# Longitudinal excess noise of a laser diode with unequal facets

## Problem

I take a model semiconductor edge emitter: a single-mode waveguide closed by two coated facets.

| Quantity | Value |
|---|---|
| power reflectivity of the back facet, $R_1$ | 0.99 |
| power reflectivity of the front facet, $R_2$ | 0.04 |
| cavity length, $L$ | 1 mm |
| vacuum wavelength, $\lambda$ | 1060 nm |
| power leaving the front facet, $P_2$ | 10 mW |
| group index, $n_g$ (assumed) | 3.6 |
| inversion factor, $n_{sp}$ (assumed) | 1.8 |

I want

1. the threshold gain and the photon decay rate;
2. the factor $K$ by which the open ends multiply the phase-diffusion linewidth;
3. the linewidth and the coherence time at the stated power;
4. the linewidth of a cavity with two equal facets that has the same length, the same photon decay rate and the same total output power.

**Premises.** The gain is uniform along the cavity and there is no distributed loss. The laser runs in one longitudinal mode, one transverse mode and one polarisation, on resonance. Gain saturation holds the amplitude steady. A change of carrier density alters the gain but leaves the refractive index alone. No light enters from outside.

**Conventions.** The back facet is at $z=0$ and the front facet at $z=L$. The amplitude reflectivities $r_1=\sqrt{R_1}$ and $r_2=\sqrt{R_2}$ are real and positive. The gain $g$ is that of the amplitude, so power grows as $e^{2gz}$. Linewidths are full widths at half maximum, and $\Delta\nu$ is in ordinary frequency.

## Solution

### The two waves and their threshold

I write $a(z,t)$ for the envelope of the wave running towards the front and $b(z,t)$ for the one running back. They are scaled so that $|a|^2$ and $|b|^2$ are photons per unit length, and the photon number is $\int_0^L(|a|^2+|b|^2)\,dz$. With group speed $v=c/n_g$,

$$\frac1v\frac{\partial a}{\partial t}+\frac{\partial a}{\partial z}=ga+f_a,\qquad
\frac1v\frac{\partial b}{\partial t}-\frac{\partial b}{\partial z}=gb+f_b .$$

The mirrors impose $a(0)=r_1b(0)$ and $b(L)=r_2a(L)$. The terms $f_a$ and $f_b$ stand for spontaneous emission. I take them as independent Gaussian white noises with random phase:

$$\langle f_a^*(z,t)f_a(z',t')\rangle=S\,\delta(z-z')\,\delta(t-t'),\qquad \langle f_af_a\rangle=0,$$

and the same for $f_b$.

Without noise, the steady solution is a constant times

$$a_0(z)=r_1e^{gz},\qquad b_0(z)=e^{-gz}.$$

This form meets the condition at the back. At the front it needs $e^{-gL}=r_1r_2e^{gL}$, hence

$$2gL=-\ln(r_1r_2).$$

For the numbers, $r_1=$ 0.9950, $r_2=$ 0.2000 and $r_1r_2=$ 0.1990. So $gL=$ 0.8072, and dividing by 1 mm gives $g=$ 8.07 cm⁻¹. The power gain is $2g=$ 16.1 cm⁻¹.

The group speed is $v=$ 8.33 × 10⁷ m/s. At threshold the stimulated rate $2gv$ balances the loss through the facets, so the photon decay rate is

$$\gamma=2gv=\frac vL\ln\frac1{r_1r_2},$$

which comes to 1.34 × 10¹¹ s⁻¹.

### Projecting the noise onto the lasing mode

The waves grow in opposite directions, so I can't assume that the mode is its own projector. I look for weights $\phi_a,\phi_b$ that make the overlap $\int(\phi_aa+\phi_bb)\,dz$ independent of time when the noise is off. Inserting the wave equations and integrating by parts gives

$$\frac1v\frac{d}{dt}\int_0^L(\phi_aa+\phi_bb)\,dz=\Big[-\phi_aa+\phi_bb\Big]_0^L+\int_0^L\big[a(\phi_a'+g\phi_a)+b(-\phi_b'+g\phi_b)\big]dz+\int_0^L(\phi_af_a+\phi_bf_b)\,dz .$$

The middle integral vanishes if $\phi_a\propto e^{-gz}$ and $\phi_b\propto e^{gz}$. The end terms vanish if $\phi_a(L)=r_2\phi_b(L)$ and $\phi_b(0)=r_1\phi_a(0)$. Both demands are met by

$$\phi_a=b_0,\qquad \phi_b=a_0 .$$

The projector is the mode with its two waves exchanged. I therefore define the mode amplitude

$$c_0(t)=\frac1M\int_0^L(b_0a+a_0b)\,dz,\qquad M=2\int_0^La_0b_0\,dz=2r_1L .$$

For $a=c_0a_0$ and $b=c_0b_0$ this returns $c_0$, as it should. Another cavity mode evolves as $e^{\mu t}$ with $\mu\neq0$ when the noise is off. Its overlap must both follow $e^{\mu t}$ and stay constant, so it is zero, and $c_0$ is free of the other modes.

What remains is

$$\frac{dc_0}{dt}=\frac vM\int_0^L(b_0f_a+a_0f_b)\,dz .$$

A uniform gain fluctuation $\delta g(t)$ would add $v\,\delta g\,c_0$ to the right side. That is a real multiple of $c_0$, so it acts on the amplitude and leaves the phase alone.

### Phase diffusion

Let

$$N=\int_0^L(a_0^2+b_0^2)\,dz .$$

The noise driving $c_0$ is white, with strength

$$q=\frac{v^2SN}{M^2}.$$

Its phase is random, so half of this strength lies in the quadrature that turns $c_0$. With $|c_0|$ steady, the phase $\theta$ diffuses as

$$\langle\Delta\theta^2\rangle=D|\tau|,\qquad D=\frac{q}{2|c_0|^2}.$$

The photon number is $n=|c_0|^2N$, which gives

$$D=\frac{v^2S}{2n}\,K,\qquad K=\left(\frac NM\right)^2 .$$

One factor $N$ comes from the noise collected by the projector, the other from expressing $|c_0|^2$ through the photon number.

For Gaussian phase steps the field correlation is $\langle e^{i\Delta\theta}\rangle=e^{-D|\tau|/2}$. Its transform is a Lorentzian of half width $D/2$ in angular frequency, so

$$\Delta\nu=\frac{D}{2\pi}.$$

### Evaluating $K$

The forward wave contributes

$$\int_0^La_0^2\,dz=r_1^2\,\frac{e^{2gL}-1}{2g}=\frac{r_1}{r_2}\,\frac{1-r_1r_2}{2g},$$

where I used $e^{2gL}=1/(r_1r_2)$. The backward wave contributes

$$\int_0^Lb_0^2\,dz=\frac{1-r_1r_2}{2g}.$$

Their sum is

$$N=\frac{(r_1+r_2)(1-r_1r_2)}{2g\,r_2}.$$

Dividing by $M=2r_1L$ and replacing $2gL$ by $-\ln(r_1r_2)$, I get

$$\boxed{K=\left[\frac{(r_1+r_2)(1-r_1r_2)}{2r_1r_2\ln(r_1r_2)}\right]^2}$$

The logarithm is negative, and the square removes the sign. For equal facets, $r_1=r_2=\sqrt R$, this becomes

$$K=\left[\frac{1-R}{\sqrt R\,\ln R}\right]^2,$$

which tends to 1 as $R\to1$.

For the diode, the numerator is 1.195 × 0.8010 = 0.9572. The denominator has magnitude 0.6425. The ratio is 1.490, and squaring gives $K=$ **2.22**. The open ends more than double the linewidth.

The formula also splits into two factors:

$$K=\underbrace{\frac{(r_1+r_2)^2}{4r_1r_2}}_{\text{unequal facets}}\;\underbrace{\left(\frac{\sinh gL}{gL}\right)^2}_{\text{growth along the cavity}} .$$

Neither factor is below 1: the first by the inequality of arithmetic and geometric means, the second because $\sinh x\ge x$ for $x\ge0$. Here they are 1.79 and 1.24, so the inequality of the facets contributes the larger factor.

$K$ climbs steadily as the front reflectivity $R_2$ is lowered, and towards low $R_2$ the factor for unequal facets outgrows the one for growth along the cavity. The curves show $K$ and these two factors against $R_2$ on logarithmic axes, with the back facet held at $R_1=$ 0.99. The vertical line marks the model diode, $R_2=$ 0.04.

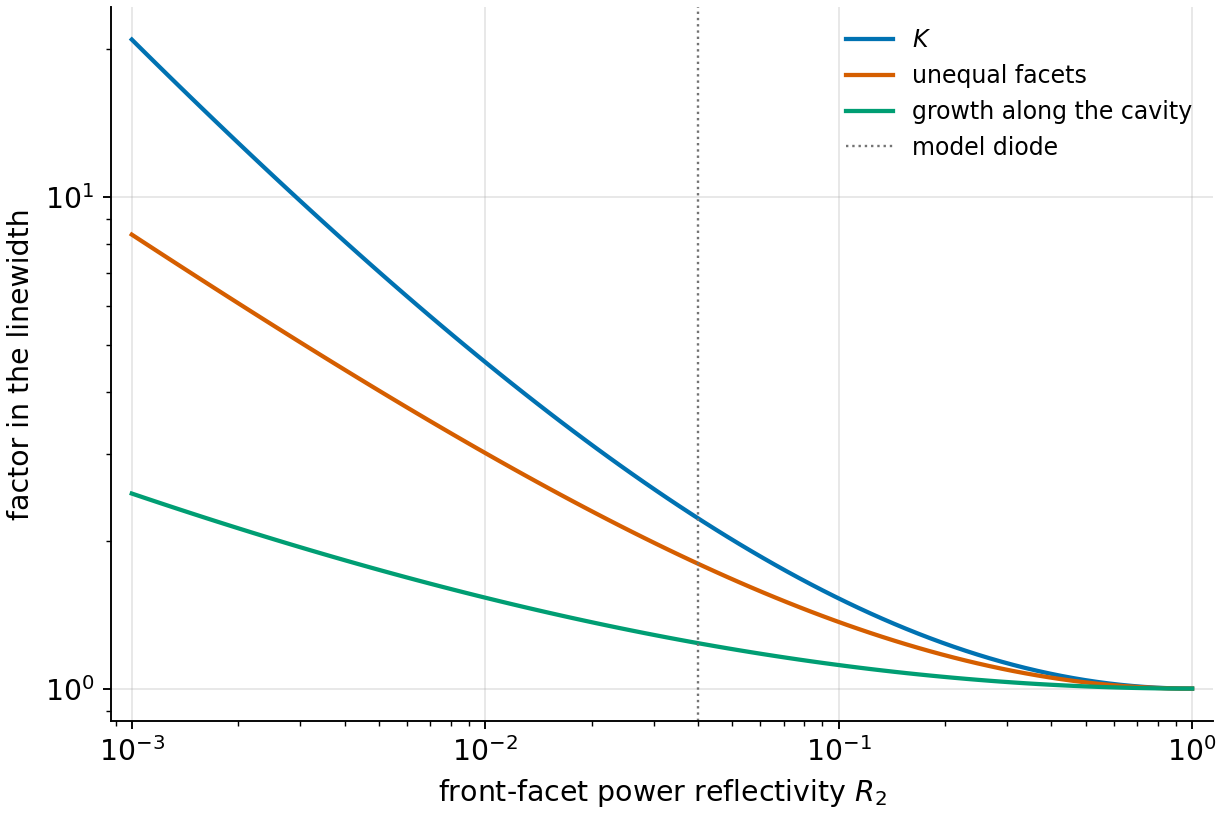

### Which photons carry the noise

The two integrals above give the forward wave a share $r_1/(r_1+r_2)$ of the stored photons, here 0.833. Spontaneous emission into the forward wave is weighted by $b_0^2$, so its share of the phase diffusion is $r_2/(r_1+r_2)$, or 0.167. The weaker, backward wave is where most of the phase noise enters: a photon emitted backwards is still to be amplified on its way to the back facet and again on its way to the front.

### From noise strength to linewidth

I still need $S$. In a single pass with power gain $G=e^{2gL}$, an amplifier of inversion factor $n_{sp}$ emits $n_{sp}(G-1)$ photons per second and per hertz into one travelling mode. In my model the same flux is

$$vS\int_0^Le^{2g(L-z)}\,dz=vS\,\frac{G-1}{2g}.$$

Equating the two gives $S=2gn_{sp}/v$, and therefore $v^2S=n_{sp}\gamma$.

The photon number follows from the output. In steady state $a_0^2$ grows at the rate $2g$ per length along $+z$, and $b_0^2$ does so along $-z$. Integrating both and using the mirror conditions,

$$2gN=(1-R_2)\,a_0(L)^2+(1-R_1)\,b_0(0)^2 .$$

Multiplied by $v|c_0|^2$ and by the photon energy $h\nu=hc/\lambda$, this says that the total output power is $P=h\nu\,\gamma\,n$. Combining the pieces,

$$\Delta\nu=K\,\frac{n_{sp}\,\gamma}{4\pi n}=K\,\frac{n_{sp}\,h\nu\,\gamma^2}{4\pi P}.$$

The power $P$ includes what leaves the back. Since $a_0(L)^2=r_1/r_2$ and $b_0(0)^2=1$,

$$\frac{P_1}{P_2}=\frac{(1-R_1)\,r_2}{(1-R_2)\,r_1}.$$

Now the numbers, with units:

- The back facet emits $P_1=$ 0.0209 mW, so $P=$ 10.021 mW.
- The photon energy is 1.87 × 10⁻¹⁹ J, or 1.17 eV.
- The photon number is $n=P/(h\nu\,\gamma)=$ 3.98 × 10⁵, a pure number because W/(J s⁻¹) = 1.
- With $K$ set to 1, the linewidth would be 4.84 × 10⁴ Hz. The units are J s⁻²/W = s⁻¹.
- With the factor $K$ included, $\Delta\nu=$ **1.07 × 10⁵ Hz**.

The field correlation falls to $1/e$ after

$$\tau_c=\frac2D=\frac1{\pi\,\Delta\nu},$$

which is 2.96 × 10⁻⁶ s. Light covers $c\tau_c=$ 888 m of vacuum in that time.

### Equal facets with the same loss

The decay rate depends on the facets through $r_1r_2$ alone. Two equal facets therefore give the same $\gamma$ when each has power reflectivity $R=r_1r_2=$ 0.199. With $P$ also unchanged, the linewidths differ by the first factor of the split:

$$\frac{\Delta\nu_{\rm unequal}}{\Delta\nu_{\rm equal}}=\frac{(r_1+r_2)^2}{4r_1r_2}.$$

The equal-facet cavity has $K=$ 1.24 and a linewidth of 5.99 × 10⁴ Hz. The power then leaves in equal parts from the two ends, 5.01 mW from each.

### A second route to $K$

I want a check that doesn't use the exchanged projector. I lower the gain slightly, so that the round-trip amplitude factor is $1-\epsilon$ with $\epsilon\to0^+$, and treat the device as an amplifier of its own spontaneous emission.

Noise reaches the front facet directly or after one reflection at the back. Per unit frequency, the density $|a(L)|^2$ before any further round trips is

$$S\int_0^L\left[e^{2g(L-z)}+r_1^2e^{2g(L+z)}\right]dz=S\,\frac{(G-1)(1+r_1^2G)}{2g}.$$

The repeated round trips divide this by $\epsilon^2+(2L\omega/v)^2$ near resonance, to leading order, where $\omega$ is the angular detuning. The resulting line has full width $\Delta\omega=\epsilon v/L$. Integrating it over $\omega/2\pi$ multiplies the density by $v/(4L\epsilon)$.

As $\epsilon\to0$ the field takes the shape of the lasing mode, so the photon number is $n=\langle|a(L)|^2\rangle N/a_0(L)^2$. The product of photon number and width is then free of $\epsilon$:

$$n\,\Delta\omega=v^2S\;\frac{(G-1)(1+r_1^2G)}{2g}\;\frac{N}{4L^2a_0(L)^2}.$$

Setting $G=1/(r_1r_2)$, $a_0(L)^2=r_1/r_2$ and the earlier $N$, I find

$$n\,\Delta\omega=v^2S\left[\frac{(r_1+r_2)(1-r_1r_2)}{2r_1r_2\ln(r_1r_2)}\right]^2=K\,v^2S .$$

The projection predicts the same. Below threshold it gives $\dot c_0=-\tfrac12\Delta\omega\,c_0$ plus noise of strength $q$, whose steady state is $\langle|c_0|^2\rangle=q/\Delta\omega$, so $n\,\Delta\omega=qN=Kv^2S$. Above threshold the amplitude is held steady and the phase quadrature alone broadens the line, which accounts for the factor $\tfrac12$ in $D=Kv^2S/(2n)$.

## Results

| Quantity | Value for the model diode |
|---|---|
| threshold power gain $2g$ | 16.1 cm⁻¹ |
| photon decay rate $\gamma$ | 1.34 × 10¹¹ s⁻¹ |
| excess-noise factor $K$ | 2.22 |
| linewidth $\Delta\nu$ | 1.07 × 10⁵ Hz |
| coherence time $\tau_c$ | 2.96 × 10⁻⁶ s |
| linewidth with equal facets, same $L$, $\gamma$ and $P$ | 5.99 × 10⁴ Hz |